\section{Silicon transport by dichloride disproportionation without hydrogen}

\subsection{Statement}

Solid silicon reacts with silicon tetrachloride vapour to form the dichloride,
\begin{equation}
\mathrm{Si(s)} + \mathrm{SiCl_4(g)} \rightleftharpoons 2\,\mathrm{SiCl_2(g)} .
\label{eq:reaction}
\end{equation}
Write $p_2$ and $p_4$ for the partial pressures of $\mathrm{SiCl_2}$ and $\mathrm{SiCl_4}$, $P=p_2+p_4$ for the total pressure, and $K=p_2^2/p_4$ for the equilibrium constant, which in this convention is a pressure. Gas in equilibrium with the solid then has
\begin{equation}
p_2=\frac{\sqrt{K^2+4KP}-K}{2} ,
\label{eq:p2}
\end{equation}
and its atomic ratio of silicon to chlorine, $r=\mathrm{Si/Cl}$, is
\begin{equation}
r=\frac{1+x}{4},\qquad x=\sqrt{\frac{K}{K+4P}},\qquad \frac14<r<\frac12 .
\label{eq:r}
\end{equation}
Let the gas be saturated with silicon at a hot end (index h) and brought to equilibrium at a cold end (index c). It deposits the fraction
\begin{equation}
\varphi = 1-\frac{r_c}{r_h}=\frac{x_h-x_c}{1+x_h}<\frac12
\label{eq:phi}
\end{equation}
of the silicon that it carried out of the hot end. At fixed temperatures $\varphi$ is greatest at the one pressure for which
\begin{equation}
x_h+x_c=1,\qquad\text{that is,}\qquad r_h+r_c=\frac34 .
\label{eq:opt}
\end{equation}

\subsection{Premises}

\begin{enumerate}
\item The gas is an ideal mixture of $\mathrm{SiCl_4}$ and $\mathrm{SiCl_2}$. It contains no hydrogen, no carrier gas and no further chloride.
\item The solid is pure silicon, and its chemical potential is taken at the standard pressure $p^\circ$.
\item The gas reaches equilibrium with solid silicon at each end.
\item The total pressure $P$ is the same at both ends.
\item A parcel of gas passes from the hot end to the cold end without mixing with other gas. It keeps all its chlorine, and it exchanges silicon with the solid at the two ends and nowhere between them.
\item The standard enthalpy $\Delta H$ and standard entropy $\Delta S$ of reaction \eqref{eq:reaction}, per mole of solid silicon consumed, do not depend on temperature, and $\Delta H>0$.
\end{enumerate}

\subsection{Equilibrium constant and direction of transport}

An ideal gas species $i$ has the chemical potential $\mu_i=\mu_i^\circ(T)+RT\ln(p_i/p^\circ)$. Equilibrium of reaction \eqref{eq:reaction} requires
\begin{equation}
2\mu_{\mathrm{SiCl_2}}=\mu_{\mathrm{Si}}+\mu_{\mathrm{SiCl_4}} .
\end{equation}
Insert the potentials and collect the standard terms in $\Delta G=2\mu^\circ_{\mathrm{SiCl_2}}-\mu^\circ_{\mathrm{Si}}-\mu^\circ_{\mathrm{SiCl_4}}=\Delta H-T\Delta S$. The logarithms combine to
\begin{equation}
RT\ln\frac{p_2^2}{p_4\,p^\circ}=-\Delta G .
\end{equation}
Solving for the quotient of pressures gives
\begin{equation}
K=\frac{p_2^2}{p_4}=p^\circ\exp\!\left(-\frac{\Delta H-T\Delta S}{RT}\right).
\label{eq:K}
\end{equation}
One factor $p^\circ$ remains because the reaction turns one mole of gas into two. Differentiation of the exponent, with $\Delta H$ and $\Delta S$ constant, yields
\begin{equation}
\frac{d\ln K}{dT}=\frac{\Delta H}{RT^2}>0 .
\label{eq:vanthoff}
\end{equation}
Hence $K_h>K_c$ whenever $T_h>T_c$. Since $x^2=K/(K+4P)=1/(1+4P/K)$ rises with $K$ at fixed $P$, it also follows that $x_h>x_c$ and $r_h>r_c$. The gas takes up silicon at the hot end and releases it at the cold end.

\subsection{Partial pressure of the dichloride}

Substitute $p_4=P-p_2$ into $p_2^2=Kp_4$:
\begin{equation}
p_2^2+Kp_2-KP=0 .
\label{eq:quad}
\end{equation}
The product of the two roots is $-KP<0$, so exactly one root is positive. It is the root with the positive sign before the square root, which is equation \eqref{eq:p2}. The left side of \eqref{eq:quad} equals $-KP<0$ at $p_2=0$ and $P^2>0$ at $p_2=P$. The positive root therefore lies between $0$ and $P$, and both partial pressures are positive.

Two limits follow from $p_2^2=K(P-p_2)$. When $P/K\to0$, the quotient $(P-p_2)/P=p_2^2/(KP)$ is smaller than $P/K$ and tends to zero, so the gas becomes pure dichloride. When $P/K\to\infty$, the same relation gives $p_2<\sqrt{KP}$, hence $p_2/P<\sqrt{K/P}\to0$. Then $p_2^2/(KP)=1-p_2/P\to1$, and $p_2$ approaches $\sqrt{KP}$ in the sense that their ratio tends to one.

\subsection{Ratio of silicon to chlorine}

Chlorine is the conserved quantity, so a parcel is labelled by its chlorine content. Let the parcel contain $4n$ moles of chlorine atoms, as many as $n$ moles of $\mathrm{SiCl_4}$ hold. Define $x$ by writing the amount of dichloride as $2xn$. The dichloride then holds $4xn$ moles of chlorine, and the remaining $4(1-x)n$ moles sit in the tetrachloride:
\begin{equation}
n_2=2xn,\qquad n_4=(1-x)n,\qquad n_2+n_4=(1+x)n .
\label{eq:amounts}
\end{equation}
Both amounts are positive, so $0<x<1$. If the parcel was fed as $n$ moles of pure $\mathrm{SiCl_4}$, then $x$ is the number of moles of solid silicon taken up per mole fed.

Each molecule of either species holds one silicon atom. The silicon content of the gas is therefore $(1+x)n$, and
\begin{equation}
r=\frac{(1+x)n}{4n}=\frac{1+x}{4} .
\end{equation}
With $0<x<1$ this gives $1/4<r<1/2$. The lower bound is the composition of $\mathrm{SiCl_4}$, and the upper bound is that of $\mathrm{SiCl_2}$.

The equilibrium value of $x$ follows from the mole fractions. By \eqref{eq:amounts},
\begin{equation}
p_2=\frac{2x}{1+x}\,P,\qquad p_4=\frac{1-x}{1+x}\,P ,
\label{eq:partials}
\end{equation}
and therefore
\begin{equation}
K=\frac{p_2^2}{p_4}=\frac{4x^2P}{(1+x)(1-x)}=\frac{4x^2P}{1-x^2} .
\label{eq:Kx}
\end{equation}
Multiplication by $1-x^2$ gives $K=x^2(K+4P)$. The positive solution is the $x$ of equation \eqref{eq:r}.

This result agrees with \eqref{eq:p2}. Set $s=\sqrt{K^2+4KP}$, so that $x=K/s$. Then
\begin{equation}
\frac{2xP}{1+x}=\frac{2KP}{s+K}=\frac{2KP\,(s-K)}{s^2-K^2}=\frac{s-K}{2} ,
\end{equation}
because $s^2-K^2=4KP$.

\subsection{Deposited fraction and its bound}

The parcel leaves the hot end with $(1+x_h)n$ moles of silicon. After equilibration at the cold end it holds $(1+x_c)n$ moles, with the same $n$ because the chlorine has stayed in the gas. The difference $(x_h-x_c)n$ is deposited. It is positive, so solid silicon is present at the cold end, as the premise of equilibrium with the solid at each end requires. Division by the silicon carried out of the hot end gives
\begin{equation}
\varphi=\frac{x_h-x_c}{1+x_h}=1-\frac{1+x_c}{1+x_h}=1-\frac{r_c}{r_h} ,
\end{equation}
which is equation \eqref{eq:phi} apart from the bound. For the bound, use $x_c>0$, then \eqref{eq:partials}, then $p_{2,h}<P$:
\begin{equation}
\varphi<\frac{x_h}{1+x_h}=\frac{p_{2,h}}{2P}<\frac12 .
\label{eq:bound}
\end{equation}
The stoichiometry explains the factor one half. Two molecules of $\mathrm{SiCl_2}$ release one silicon atom to the solid and keep the other in $\mathrm{SiCl_4}$. The value $1/2$ is approached when $x_h\to1$ and $x_c\to0$ together, and it is not attained at finite positive $K_h$, $K_c$ and $P$.

The fraction $\varphi$ counts all silicon in the gas, including the silicon that entered as $\mathrm{SiCl_4}$. For a feed of pure $\mathrm{SiCl_4}$, the silicon taken from the hot solid is $x_hn$. The part of it that is replaced by deposition at the cold end is
\begin{equation}
\eta=\frac{x_h-x_c}{x_h}=1-\sqrt{\frac{K_c\,(K_h+4P)}{K_h\,(K_c+4P)}} .
\label{eq:eta}
\end{equation}
Since $K_h>K_c$, the quotient $(K_h+4P)/(K_c+4P)$ falls as $P$ rises. Thus $\eta$ rises with pressure towards $1-\sqrt{K_c/K_h}$. This limit exceeds one half when $K_h>4K_c$, so the bound on $\varphi$ does not apply to $\eta$.

\subsection{Pressure of greatest deposited fraction}

Hold both temperatures fixed and vary $P$. From $x^2=K/(K+4P)$,
\begin{equation}
\frac{d\ln x}{d\ln P}=-\frac12\,\frac{4P}{K+4P}=-\frac{1-x^2}{2} .
\end{equation}
Multiplication by $x/(1+x)$ turns this into
\begin{equation}
\frac{d\ln(1+x)}{d\ln P}=-\frac{x(1-x)}{2} .
\label{eq:slope}
\end{equation}
Because $\ln(1-\varphi)=\ln(1+x_c)-\ln(1+x_h)$, a stationary value of $\varphi$ requires
\begin{equation}
x_h(1-x_h)=x_c(1-x_c),\qquad\text{or}\qquad (x_h-x_c)(1-x_h-x_c)=0 .
\end{equation}
The first factor is positive, so the second must vanish, and this is condition \eqref{eq:opt}. The sum $x_h+x_c$ falls continuously and strictly from $2$ at $P\to0$ to $0$ at $P\to\infty$. It equals one at exactly one pressure. In both limits $x_h-x_c\to0$ and hence $\varphi\to0$, while $\varphi>0$ at every pressure between. The single stationary point is therefore the maximum.

To locate it, put $x_h=\xi$ and $x_c=1-\xi$ with $1/2<\xi<1$. Equation \eqref{eq:Kx} at the two ends gives
\begin{equation}
K_h=\frac{4\xi^2P}{(1-\xi)(1+\xi)},\qquad K_c=\frac{4(1-\xi)^2P}{\xi(2-\xi)} .
\end{equation}
The pressure cancels in the quotient, which equation \eqref{eq:K} expresses through the temperatures:
\begin{equation}
\frac{\xi^3(2-\xi)}{(1-\xi)^3(1+\xi)}=\frac{K_h}{K_c}=\exp\!\left[\frac{\Delta H}{R}\left(\frac1{T_c}-\frac1{T_h}\right)\right] .
\label{eq:xi}
\end{equation}
The logarithm of the left side has the derivative
\begin{equation}
\frac3\xi-\frac1{2-\xi}+\frac3{1-\xi}-\frac1{1+\xi} ,
\end{equation}
in which $3/\xi>1>1/(1+\xi)$ and $3/(1-\xi)>1>1/(2-\xi)$. The left side thus rises strictly, from $1$ at $\xi=1/2$ without limit as $\xi\to1$, and each $K_h/K_c>1$ fixes one $\xi$. The optimum pressure and the greatest fraction are
\begin{equation}
P_{\mathrm{opt}}=\frac{1-\xi^2}{4\xi^2}\,K_h,\qquad \varphi_{\max}=\frac{2\xi-1}{1+\xi} .
\label{eq:popt}
\end{equation}
The entropy $\Delta S$ is absent from \eqref{eq:xi}. At given temperatures it shifts $P_{\mathrm{opt}}$ through $K_h$ and leaves $\varphi_{\max}$ unchanged.

For a small temperature drop $\delta T$ the optimum takes an explicit form. Since $x$ depends on $K/P$, equation \eqref{eq:slope} with reversed sign gives $d\ln(1+x)/d\ln K=x(1-x)/2$. With \eqref{eq:vanthoff}, to first order in $\delta T$,
\begin{equation}
\varphi=\frac{x(1-x)}{2}\,\frac{\Delta H}{RT^2}\,\delta T .
\end{equation}
The product $x(1-x)$ is greatest at $x=1/2$, where it equals $1/4$. By \eqref{eq:Kx} this point is $P/K=3/4$, and there $\varphi=\Delta H\,\delta T/(8RT^2)$.

\subsection{Illustration: tetrachloride at 1 Torr over silicon at 1100 $^\circ$C}

Pure $\mathrm{SiCl_4}$ is fed over silicon at 1100 $^\circ$C, the total pressure is held at 1 Torr, and the saturated gas passes to a cold end at 900 $^\circ$C. The model uses an assumed reaction enthalpy $\Delta H$ of 320 kJ/mol and an assumed reaction entropy $\Delta S$ of 210 J/(mol K), with the standard pressure $p^\circ$ set to 100 kPa. The numbers below are results of this model. Equations \eqref{eq:K}, \eqref{eq:p2} and \eqref{eq:r} give the following equilibria.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Hot end & Cold end \\
\hline
$T$ (K) & 1373.15 & 1173.15 \\
$K$ (Torr) & 46.9 & 0.395 \\
$p_2$ (Torr) & 0.980 & 0.461 \\
$p_4$ (Torr) & 0.0204 & 0.539 \\
$x$ & 0.960 & 0.300 \\
$r=\mathrm{Si/Cl}$ & 0.490 & 0.325 \\
\hline
\end{tabular}
\end{center}

At the hot end $K$ exceeds the total pressure, and at the cold end it lies below it. Each mole of $\mathrm{SiCl_4}$ fed takes up 0.960 mol of silicon from the hot solid and deposits 0.660 mol at the cold end. By \eqref{eq:phi} the deposited fraction of the silicon in the gas is
\begin{equation}
\varphi=1-\frac{r_c}{r_h} ,
\end{equation}
with the value 0.337. The hot gas sets the tighter bound $p_{2,h}/(2P)$ of \eqref{eq:bound}, which is 0.490. Measured against the silicon taken from the hot solid, the deposit is the fraction $\eta$ of \eqref{eq:eta}, here 0.688.

For the same two temperatures, \eqref{eq:xi} has the solution $\xi$ = 0.852. Equation \eqref{eq:popt} then places the greatest deposited fraction, 0.380, at a total pressure of 4.42 Torr. This optimum lies above the working pressure, so in the model a rise in pressure from 1 Torr up to the optimum increases the deposited fraction.

Whereas $\eta$ rises with pressure throughout, $\varphi$ passes through a maximum at $P_{\mathrm{opt}}$ and falls again, always below the bound $p_{2,h}/(2P)$, which itself decreases with pressure. The three quantities are plotted against the total pressure for ends held at 1100 $^\circ$C and 900 $^\circ$C, with the assumed $\Delta H$ and $\Delta S$ unchanged.

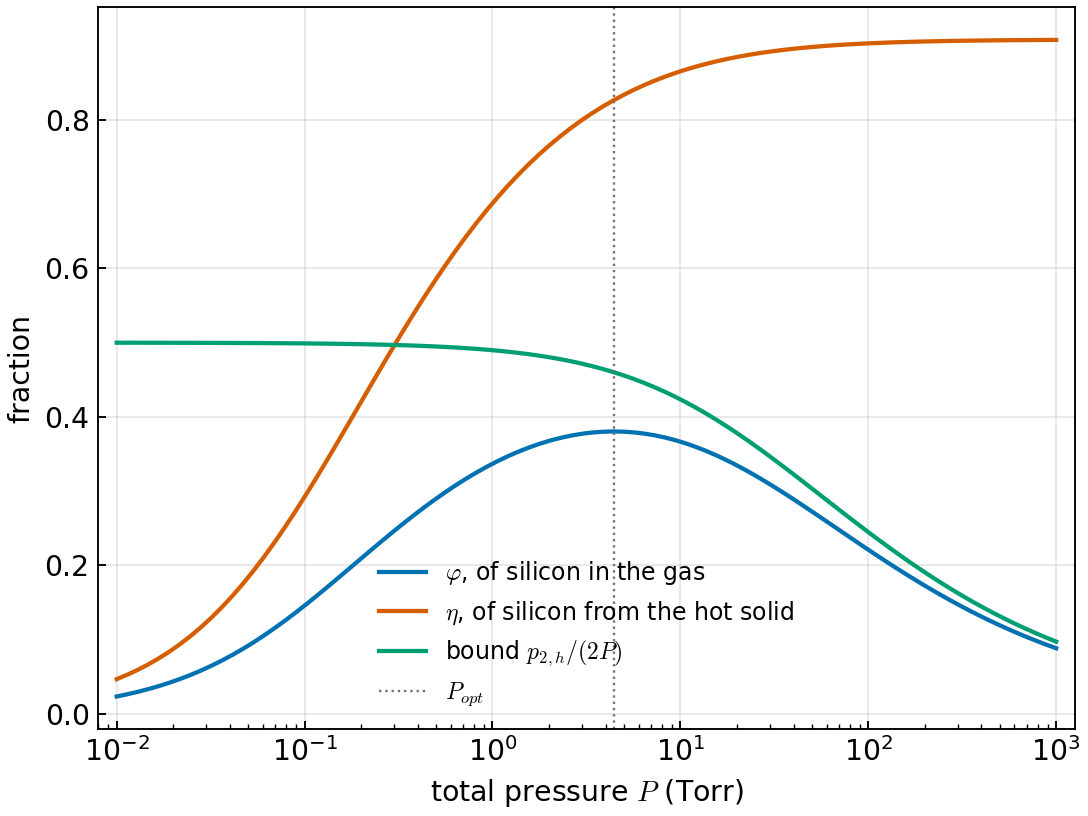

